## Appendix: BET isotherm and its monolayer point

**Model and conventions.** Water on hydroxylated SiO$_2$ at 298 K is represented by a model surface of identical, independent sites. Let $x=p/p_\mathrm{sat}$, with the vapour ideal, and let $v_m$ be the amount adsorbed when the number of molecules equals the number of sites. A site holding $i\ge 1$ molecules has the statistical weight $c\,x^i$ relative to a bare site. The model takes the assumed value $c=$ 10 and an assumed limit of five molecules per site. The adsorbed amount $v$ is then

$$\frac{v}{v_m}=\frac{\sum_{i=1}^{5} i\,c\,x^i}{1+\sum_{i=1}^{5} c\,x^i}.$$

This formula generates the nine readings below, with $y=(v_m/v)\,x/(1-x)$.

| $x$ | $v/v_m$ | $y$ | $(1-x)\,v/v_m$ |
|---|---|---|---|
| 0.05 | 0.363 | 0.145 | 0.345 |
| 0.10 | 0.585 | 0.190 | 0.526 |
| 0.15 | 0.751 | 0.235 | 0.638 |
| 0.20 | 0.892 | 0.280 | 0.713 |
| 0.25 | 1.022 | 0.326 | 0.766 |
| 0.30 | 1.148 | 0.373 | 0.804 |
| 0.40 | 1.402 | 0.475 | 0.841 |
| 0.50 | 1.667 | 0.600 | 0.833 |
| 0.60 | 1.938 | 0.774 | 0.775 |

### Wrong attempt

*This attempt reaches a wrong answer.*

1. The BET isotherm is
$$\frac{v}{v_m}=\frac{cx}{(1-x)(1-x+cx)},$$
so that
$$\frac{x}{v(1-x)}=\frac{1}{v_mc}+\frac{c-1}{v_mc}\,x .$$
2. The readings are taken to follow this line over their whole span, and all nine enter an unweighted least-squares fit of $y=a+bx$.
3. The fit gives $a=$ 0.0660 and $b=$ 1.10. The fitted capacity is $v_m/(a+b)=$ 0.858 $v_m$, and the fitted constant is $1+b/a=$ 17.7.
4. With this constant, the monolayer point $1/(1+\sqrt c)$ is placed at $x=$ 0.192.

**Wrong answer:** a capacity of 0.858 $v_m$, reached at $x=$ 0.192.

### Symptom

The BET isotherm implies

$$(1-x)\frac{v}{v_m}=\frac{cx}{1+(c-1)x},\qquad \frac{d}{dx}\left[(1-x)\frac{v}{v_m}\right]=\frac{c}{[1+(c-1)x]^2}>0$$

for $c>0$ and $0<x<1$. The last column of the table must therefore rise. It falls from 0.841 at $x=$ 0.40 to 0.775 at $x=$ 0.60. No BET isotherm with positive $c$ and $v_m$ passes through all nine readings.

### Faulty line

Step 2 is at fault. The straight line requires stacks of unlimited height, whereas the model stops at five molecules. The missing stacks would carry the total weight $\sum_{i=6}^{\infty}c\,x^i=c\,x^6/(1-x)$, which grows with $x$. Relative to the BET line with the true $c$, $y$ is too high by 0.91 % at $x=$ 0.30, by 3.3 % at $x=$ 0.40 and by 21 % at $x=$ 0.60. In the fit this raises the slope and lowers the intercept.

### Mended derivation

For unlimited stacks and $0<x<1$, the sums are

$$\sum_{i=1}^{\infty}x^i=\frac{x}{1-x},\qquad \sum_{i=1}^{\infty}i\,x^i=\frac{x}{(1-x)^2}.$$

The bare fraction $\theta_0$ and the adsorbed amount follow as

$$\theta_0=\frac{1}{1+cx/(1-x)}=\frac{1-x}{1-x+cx},\qquad \frac{v}{v_m}=\theta_0\,\frac{cx}{(1-x)^2}=\frac{cx}{(1-x)(1-x+cx)}.$$

Setting $v=v_m$ gives $cx=(1-x)^2+cx(1-x)$, hence $cx^2=(1-x)^2$. Both $x$ and $1-x$ are positive, so $\sqrt c\,x=1-x$ and

$$\boxed{x_m=\frac{1}{1+\sqrt c}},\qquad \theta_0(x_m)=\frac{\sqrt c}{\sqrt c+c}=\frac{1}{1+\sqrt c}.$$

One monolayer's worth of molecules thus leaves the fraction $x_m$ of the sites bare, because other sites hold more than one molecule.

The fit is now restricted to the six readings from $x=$ 0.05 to 0.30, at each of which $y$ lies within 1 % of the BET line. It gives $a=$ 0.0988 and $b=$ 0.912, hence a capacity of 0.989 $v_m$, a constant of 10.2 and a monolayer point at $x=$ 0.238.

The plot below shows the nine readings of $y$ for $c=$ 10 and at most five molecules per site, together with both fitted lines. Above $x=$ 0.30 the readings bend upward, away from the six-reading line. The nine-reading line follows them with a steeper slope and therefore meets the axis $x=0$ at a lower intercept.

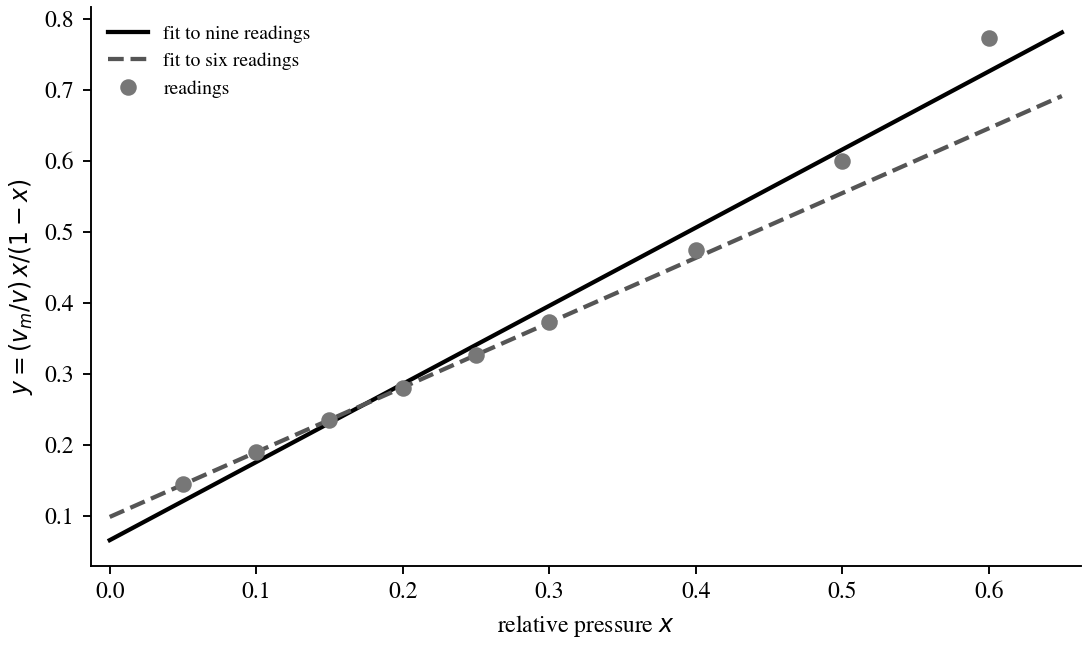

### Size of the error

For the assumed $c$, the BET monolayer point is $x_m=$ 0.240, with the same bare fraction. The five-molecule model holds 0.997 $v_m$ at that pressure.

| Quantity | Model or BET value | Nine readings (wrong) | Six readings |
|---|---|---|---|
| capacity$/v_m$ | 1 | 0.858 | 0.989 |
| $c$ | 10 | 17.7 | 10.2 |
| $x_m$ | 0.240 | 0.192 | 0.238 |

The wide fit makes the capacity too low by 14.2 %, $c$ too high by 76.5 % and $x_m$ too low by 20.0 %. The restricted fit leaves the capacity low by 1.1 %.

If the internal partition functions of first-layer and liquid-like molecules are equal, then $c=\exp[(E_1-E_L)/k_BT]$, where $E_1$ and $E_L$ are their positive binding energies. At 298 K the wide fit then overestimates $E_1-E_L$ by $k_BT\ln(c_\mathrm{fit}/c)=$ 14.6 meV.